# Reading the best error of a divergent series

The one-variable integral $Z(g)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty} e^{-x^2/2-gx^4/4}\,dx$ has a power series in $g$ with zero radius of convergence. $S_N$ is the sum of its first $N$ terms.

**1. At $1/g=20$, which of the drawn sums would you use? And at $1/g=50$?**

In panel (b), take the curve that carries the black dot at each coupling. The choice changes: weaker coupling rewards more terms. At $1/g=20$, going on to $N=13$ costs more than a factor of ten in accuracy.

**2. In panel (b), $N=9$ crosses $N=6$ and later $N=13$. At which crossing does averaging the two sums give $Z$ exactly?**

Panel (a) supplies the signs that the absolute value hides. $S_6$ runs below the black curve, $S_9$ and $S_{13}$ above it, and each error keeps its sign for all $g>0$. At the crossing with $N=6$ the errors are therefore opposite and cancel in the mean. At the crossing with $N=13$ the two sums are equal, so averaging gains nothing.

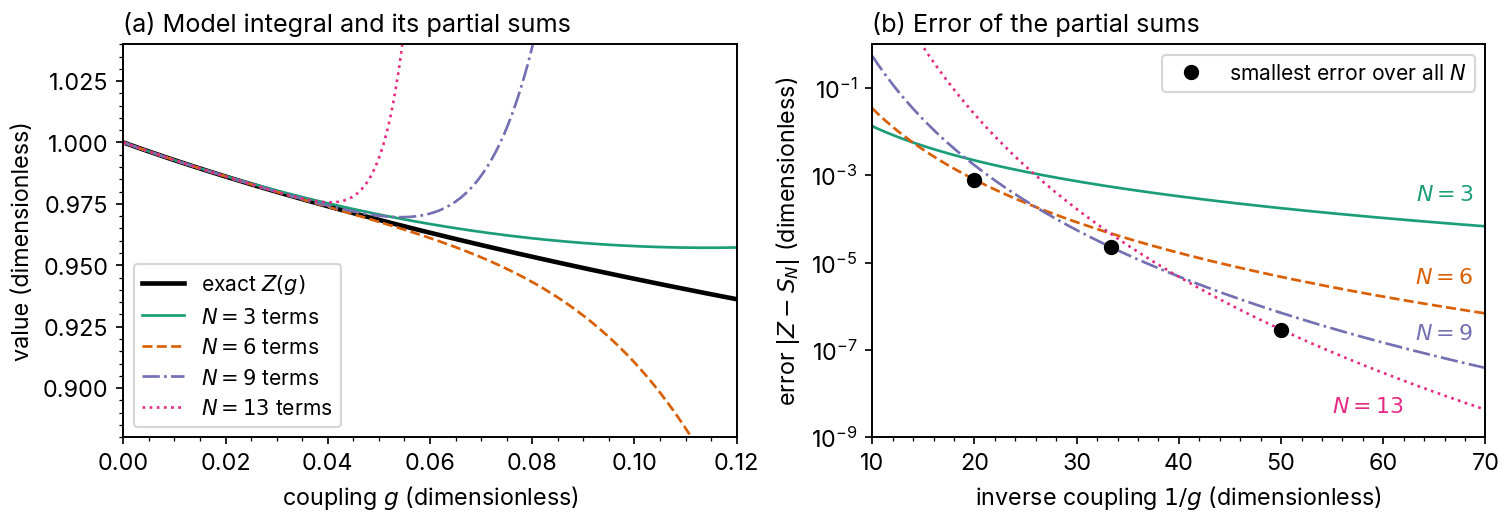

**3. What do the dots reveal about negative coupling?**

The smallest term has order $n\propto1/g$ and carries a Stirling factor $n^{-1/2}$, so try a best error $\propto\sqrt g\,e^{-A/g}$. Between the outer dots the error falls by a factor of about 2700, of which $\sqrt{50/20}\approx1.6$ belongs to the prefactor. Hence

$$A\approx\frac{\ln(2700/1.6)}{30}\approx0.25 .$$

For negative $g$ the exponent becomes $V=x^2/2-|g|x^4/4$, with a barrier of height $1/(4|g|)$. The slope at positive coupling measures the barrier of the unstable problem.

**4. How small can the error get at $g=0.01$, beyond the right edge?**

With $A=1/4$, going from $1/g=50$ to $100$ multiplies the best error by

$$\sqrt{\tfrac{50}{100}}\;e^{-50/4}\approx2.6\times10^{-6}.$$

Apply this to the height of the lowest dot: the result is just under $10^{-12}$. No choice of $N$ does appreciably better.